# TE modes of a lamellar absorber: the lost Bloch phase

The attempt in Section 2 is **wrong**: it sets the Bloch phase to zero at oblique incidence. Its false equations are tagged W1 to W3. Equations with plain numbers are correct.

## 1. Premises

**Geometry.** The absorber layer fills $0<z<d$, with $z$ pointing into the mask and vacuum above and below. The lines run along $y$, have vertical walls and repeat without end with period $P=a+b$. The line $0<x<a$ has relative permittivity $\varepsilon_a$, and the gap $a<x<P$ has $\varepsilon_b$. Both media are linear, isotropic and non-magnetic.

**Illumination.** The time factor is $e^{-i\omega t}$, so absorption means $\operatorname{Im}\varepsilon>0$. A plane wave of vacuum wavenumber $k=2\pi/\lambda$ arrives in the $xz$ plane, at an angle $\theta$ to the normal:

$$E_{\rm inc}=e^{ik_xx+ik_zz},\qquad k_x=k\sin\theta,\qquad k_z=k\cos\theta>0 .$$

**Polarisation.** TE means that the electric field points along the lines. Its single component $E(x,z)$ obeys

$$\partial_x^2E+\partial_z^2E+k^2\varepsilon(x)E=0 \tag{1}$$

in the layer. The tangential fields $E_y$ and $H_z\propto\partial_xE$ are continuous at the walls. Likewise $E$ and $\partial_zE$ are continuous at the top and bottom faces.

**Setting.** The pitch is 112 nm and the line fraction is 40 percent, so $a$ = 44.8 nm and $b$ = 67.2 nm. The wavelength is 13.5 nm and $\theta$ = 6°. The gap is vacuum, $\varepsilon_b=1$.

The cobalt line is represented by a model absorber with an assumed refractive index $\sqrt{\varepsilon_a}$ = 0.93 + 0.07 i and an assumed thickness $d$ = 40 nm. These are not measured data of cobalt, and every modal root below belongs to the model.

## 2. The attempt (wrong)

**Step 1. Separate the variables.** Inside the layer $\varepsilon$ does not depend on $z$. Put $E=u(x)e^{i\beta z}$ and $W=\beta^2$. Then (1) becomes

$$u''+\left(k^2\varepsilon(x)-W\right)u=0 . \tag{2}$$

The lateral wavenumbers $p$ in the line and $q$ in the gap follow from

$$p^2=k^2\varepsilon_a-W,\qquad q^2=k^2\varepsilon_b-W,\qquad p^2-q^2=k^2(\varepsilon_a-\varepsilon_b). \tag{3}$$

**Step 2. Cross one material.** In the line,

$$u(x)=u(0)\cos px+u'(0)\,\frac{\sin px}{p}.$$

The vector $v=(u,u')^{\mathsf T}$ is therefore carried across the line by

$$T(p,a)=\begin{pmatrix}\cos pa& \dfrac{\sin pa}{p}\\ -p\sin pa&\cos pa\end{pmatrix},\qquad \det T=1 .$$

The matrix $T(q,b)$ does the same for the gap.

**Step 3. Cross one period.** The vector $v$ is continuous at the walls, so $v(P)=Mv(0)$ with $M=T(q,b)\,T(p,a)$ and $\det M=1$. The diagonal elements are

$$M_{11}=\cos pa\cos qb-\frac pq\sin pa\sin qb,$$

$$M_{22}=\cos pa\cos qb-\frac qp\sin pa\sin qb .$$

Half their sum is

$$D(W)=\cos pa\,\cos qb-\frac{p^2+q^2}{2pq}\,\sin pa\,\sin qb . \tag{4}$$

$D$ is even in $p$ and in $q$, so the signs chosen for the square roots in (3) drop out. At $p=0$ or $q=0$ it is defined by its limit. The eigenvalues $\mu$ of $M$ obey

$$\det(M-\mu\mathbb 1)=\mu^2-2D\mu+1=0 . \tag{5}$$

**Step 4. Close the period (wrong).** "The mask repeats with period $P$, so the field repeats with period $P$":

$$v(P)=v(0). \tag{W1}$$

**Step 5. Read off the modes (wrong).** By (W1), $M$ has the eigenvalue $\mu=1$. Then (5) gives $2-2D=0$, or

$$1=\cos pa\,\cos qb-\frac{p^2+q^2}{2pq}\,\sin pa\,\sin qb . \tag{W2}$$

**Step 6. Read off the orders (wrong).** A field of period $P$ is a Fourier series in the lateral wavenumbers $2\pi m/P$, with integer $m$. The propagating orders below the layer would leave at angles $\tilde\theta_m$ given by

$$\sin\tilde\theta_m=\frac{m\lambda}{P}. \tag{W3}$$

**Wrong answer.** The propagation constants are the roots of (W2) at every angle of incidence. In the setting the zeroth order leaves along the normal, and the first orders leave symmetrically at ±6.92°.

## 3. The symptom

The angle $\theta$ appears in neither (W2) nor (W3). Two tests turn this into a contradiction. For both, define the phase that the incident wave gains over one period:

$$\varphi=k_xP=2\pi\nu,\qquad \nu=\frac{P\sin\theta}{\lambda}.$$

In the setting $\nu$ = 0.867, which is not an integer.

**Test 1. Remove the absorber.** Put $\varepsilon_a=\varepsilon_b=1$. Then $p=q$, and the addition theorem reduces (4) to

$$D=\cos qa\cos qb-\sin qa\sin qb=\cos qP .$$

Equation (W2) now allows $q=2\pi m/P$ and nothing else. But the layer is empty, so the field in it is the incident wave, with $q=k_x$. That wave has $D=\cos\varphi$ = 0.672, where (W2) demands 1.

The known solution is missing from the list of modes. According to (W3), a layer of vacuum would turn a beam arriving at 6° into some other direction.

**Test 2. Match at the top face.** Restore the absorber. Let $r_0$ be the amplitude of the specularly reflected wave $e^{ik_xx-ik_zz}$. For non-integer $\nu$, a field of period $P$ has no Fourier component at $k_x$. Comparing the coefficients of $e^{ik_xx}$ at $z=0$ gives

$$1+r_0=0\quad\text{from }E,\qquad ik_z(1-r_0)=0\quad\text{from }\partial_zE .$$

The first condition needs $r_0=-1$ and the second needs $r_0=+1$. Adding more modes of period $P$ cannot remove the conflict, because none of them contains $k_x$.

## 4. The faulty line

The fault is (W1). Steps 1 to 3 use the wave equation and the wall conditions, and they stand. Steps 5 and 6 follow correctly from a false premise.

Periodicity of $\varepsilon(x)$ means that a shift by $P$ turns a solution of (2) into a solution. It does not mean that the shift returns the same solution. A constant permittivity has every period, yet the plane wave $e^{ik_xx}$ changes by the factor $e^{i\varphi}$ over a distance $P$.

The mask fixes the matrix $M$. The illumination fixes which eigenvalue $\mu$ is required of it. Choosing $\mu=1$ sets the Bloch phase to zero, which is the condition for normal incidence.

## 5. The mended derivation

**Bloch condition.** Take the scattering problem, with outgoing or decaying scattered waves, to have a unique solution. The incident wave obeys

$$E_{\rm inc}(x+P,z)=e^{i\varphi}E_{\rm inc}(x,z).$$

Since the mask is periodic, $E(x+P,z)$ is the total field produced by this shifted wave. Since the problem is linear, so is $e^{i\varphi}E(x,z)$. By uniqueness the two are equal. The modes used to build the field must therefore satisfy

$$v(P)=e^{i\varphi}\,v(0), \tag{6}$$

which replaces (W1).

**Modal equation.** Insert $\mu=e^{i\varphi}$ in (5) and divide by $2\mu$:

$$D=\tfrac12\left(e^{i\varphi}+e^{-i\varphi}\right)=\cos\varphi .$$

Written out,

$$\boxed{\;\cos k_xP=\cos pa\,\cos qb-\frac{p^2+q^2}{2pq}\,\sin pa\,\sin qb\;} \tag{7}$$

with $p^2-q^2=k^2(\varepsilon_a-\varepsilon_b)$. This is one equation for the one unknown $W$. It holds under the premises of Section 1, for complex permittivities as well as real ones.

**Mode profile.** At a root of (7), take

$$v(0)=\begin{pmatrix}M_{12}\\ e^{i\varphi}-M_{11}\end{pmatrix},$$

provided this vector does not vanish. The first row of (6) then holds identically, and the second row reduces to (5). The matrices $T$ give $u(x)$ across the period. Equation (7) is even in $k_x$, so $\theta$ and $-\theta$ share their roots. The sign of the angle enters the profile through (6).

**Orders.** By (6), $e^{-ik_xx}E$ has period $P$. Its Fourier series gives the lateral wavenumbers $k_x+2\pi m/P$, so the propagating orders leave at

$$\sin\theta_m=\sin\theta+\frac{m\lambda}{P}. \tag{8}$$

**The two tests again.** For the empty layer, (7) reads $\cos qP=\cos k_xP$. Its solutions are $q=\pm(k_x+2\pi m/P)$, and $m=0$ is the incident wave. At the top face, the field in the layer may now have a component at $k_x$, so the two matching conditions no longer force $r_0=-1$ and $r_0=+1$.

**Where a mode resides.** Multiply (2) by $u^*$ and integrate over one period. The boundary term $u^*u'$ has the same value at both ends, because $|\mu|=1$. Hence

$$W\int_0^P|u|^2dx=k^2\int_0^P\varepsilon\,|u|^2dx-\int_0^P|u'|^2dx .$$

For real $\varepsilon_b$ and an absorbing line, the imaginary part gives the share of $|u|^2$ that lies in the line:

$$\Gamma=\frac{\int_0^a|u|^2dx}{\int_0^P|u|^2dx}=\frac{\operatorname{Im}W}{k^2\operatorname{Im}\varepsilon_a}. \tag{9}$$

Thus $\operatorname{Im}W>0$, and we take the root $\beta$ with $\operatorname{Im}\beta>0$, which decays into the mask. Equation (9) holds for $\mu=1$ too, so this absorption balance cannot expose the slip.

## 6. Size of the error in the setting

### Bloch factor

The true phase is $\varphi$ = 5.45 rad. With the time factor $e^{-i\omega t}$, the field at $x+P$ lags that at $x$ by $\varphi$. Modulo $2\pi$, the field in each gap therefore leads that in the preceding gap by $2\pi-\varphi$, or 47.8°, whereas the attempt puts all gaps in phase. The factor $\mu$ is wrong by

$$|e^{i\varphi}-1|=2\left|\sin\tfrac12\varphi\right|,$$

which is 0.810, against $|\mu|=1$. The constant in the modal equation is wrong by $1-\cos\varphi$ = 0.328.

The mismatch accumulates along the mask. Project a mode on $e^{ik_xx}$ and average over $N$ periods. For a mode obeying (6), each period contributes equally. For a mode obeying (W1), successive periods differ by $e^{-i\varphi}$, so the one-period result is multiplied by a factor of modulus

$$S_N=\left|\frac1N\sum_{n=0}^{N-1}e^{-in\varphi}\right|=\left|\frac{\sin(N\varphi/2)}{N\sin(\varphi/2)}\right| .$$

For $N$ = 20 this is 0.109. It tends to zero as $N\to\infty$, which is the missing Fourier component of Test 2.

### Directions of the orders

These follow from $P$, $\lambda$ and $\theta$, without the assumed index.

| Order $m$ | Correct, from (8) | Wrong, from (W3) |
|---|---|---|
| −1 | −0.917° | −6.92° |
| 0 | 6° | 0° |
| +1 | 13.0° | 6.92° |

Every wrong sine is too small by $\sin\theta$ = 0.105. Relabelling does not repair this. In units of $\lambda/P$, the wrong sines are the integers and the correct ones are the integers plus $\nu$. The two sets miss each other by $1-\nu$ = 0.133 of an order spacing.

### Propagation constants

Let $W$ be a root of (7), and let $\tilde W=\tilde\beta^2$ be a neighbouring root of (W2). Then $D(\tilde W)-D(W)=1-\cos\varphi$. To first order in the shift, at a simple root,

$$\tilde W-W\approx\frac{1-\cos\varphi}{D'(W)},\qquad D'=\frac{dD}{dW}. \tag{10}$$

One passage through the layer multiplies a mode by $e^{i\beta d}$. The relative error of this factor is

$$\eta=\left|e^{i(\tilde\beta-\beta)d}-1\right| .$$

The table lists three selected pairs of neighbouring roots, A, B and C. They are found by Newton's iteration in the variable $qb$, with $p$ eliminated by (3). The starting values are 2.7577 − 0.1319 i for both roots of A, 10.958 − 0.695 i for both roots of B, and 23.338 − 1.146 i and 23.670 − 1.063 i for the correct and the wrong root of C. Quantities without a tilde refer to the correct root.

| Quantity | A | B | C |
|---|---|---|---|
| $qb$ from (7) | 2.75777 − 0.13187 i | 10.9562 − 0.7014 i | 23.339 − 1.146 i |
| $qb$ from (W2), wrong | 2.75782 − 0.13185 i | 10.9554 − 0.7046 i | 23.670 − 1.063 i |
| $\operatorname{Re}\beta/k$ | 0.9961 | 0.9369 | 0.6680 |
| $\operatorname{Im}\beta/k$ | 3.73 × 10⁻⁴ | 0.00839 | 0.0409 |
| Share $\Gamma$ in the line, percent | 0.571 | 12.1 | 42.0 |
| $\lvert\operatorname{Im}pa\rvert$ | 8.31 | 5.39 | 1.22 |
| $k^2\lvert D'\rvert$ | 1.03 × 10⁶ | 4480 | 28.3 |
| $\lvert\tilde W-W\rvert/k^2$ from (10) | 3.20 × 10⁻⁷ | 7.32 × 10⁻⁵ | 0.0116 |
| $\lvert\tilde W-W\rvert/k^2$ from the roots | 3.20 × 10⁻⁷ | 7.33 × 10⁻⁵ | 0.0164 |
| Error $\eta$ | 2.99 × 10⁻⁶ | 7.28 × 10⁻⁴ | 0.234 |

The estimate (10) agrees with the computed shift to within 2 percent for A and B.

Each term of $D$ carries $\cos pa$ or $\sin pa$, and both have modulus at least $\sinh|\operatorname{Im}pa|$. From A to C, $|\operatorname{Im}pa|$ falls, the slope $|D'|$ falls with it, and the error grows.

Mode A has less than 1 percent of its $|u|^2$ in the line. Its steep $D$ absorbs the false constant with a small shift of the root, and $\eta$ is 2.99 × 10⁻⁶. Mode C has 42 percent in the line, and its propagation factor is wrong by 23 percent.

A check of $\beta$ for mode A to four decimal places in $\beta/k$ would therefore pass, although the attempt gives that same mode a phase wrong by 47.8° from each gap to the next.

### Angles at which the slip shows

Equations (W2) and (7) coincide if and only if $\nu$ is an integer. At this pitch the first two such angles are $\theta=0$ and $\theta$ = 6.92°. There (W3) also gives the correct set of directions, with the labels shifted by $\nu$, so a test at these angles does not reveal the false modal equation.

The error $1-\cos\varphi$ takes its largest value, 2, at half-integer $\nu$. This first occurs at $\sin\theta=\lambda/2P$, that is at $\theta$ = 3.46°. The empty-layer test exposes the slip at every angle for which $\nu$ is not an integer.

How large is the slip at other angles of incidence? The plot shows the error $1-\cos\varphi$ of the modal constant and the error $|e^{i\varphi}-1|$ of the Bloch factor against $\theta$, for $P$ = 112 nm and $\lambda$ = 13.5 nm, with the setting $\theta$ = 6° marked. Both reach 2 at 3.46° and vanish at normal incidence and at 6.92°, but near these zeros the error of the Bloch factor grows linearly with the change of angle, and that of the modal constant only quadratically.

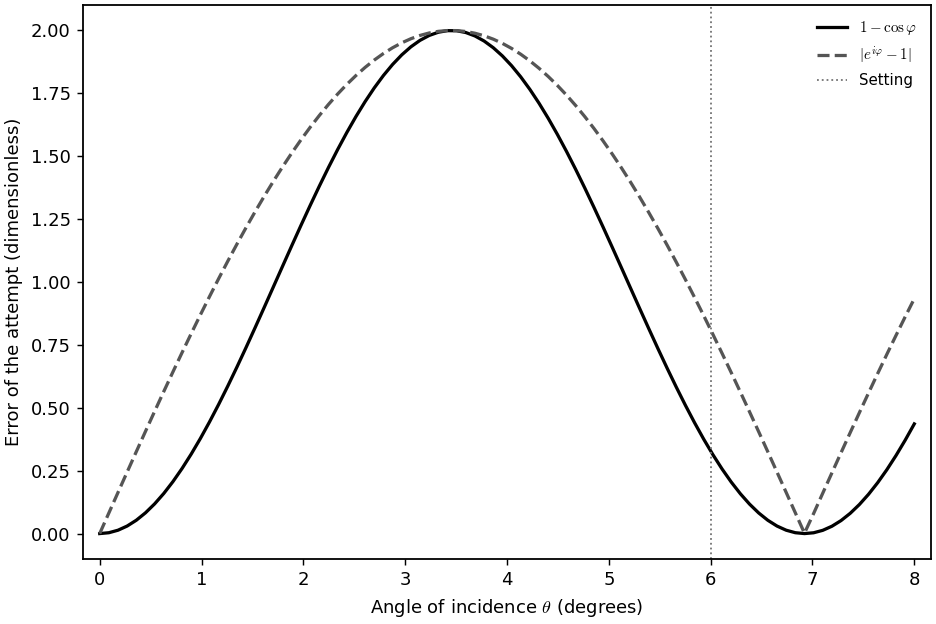

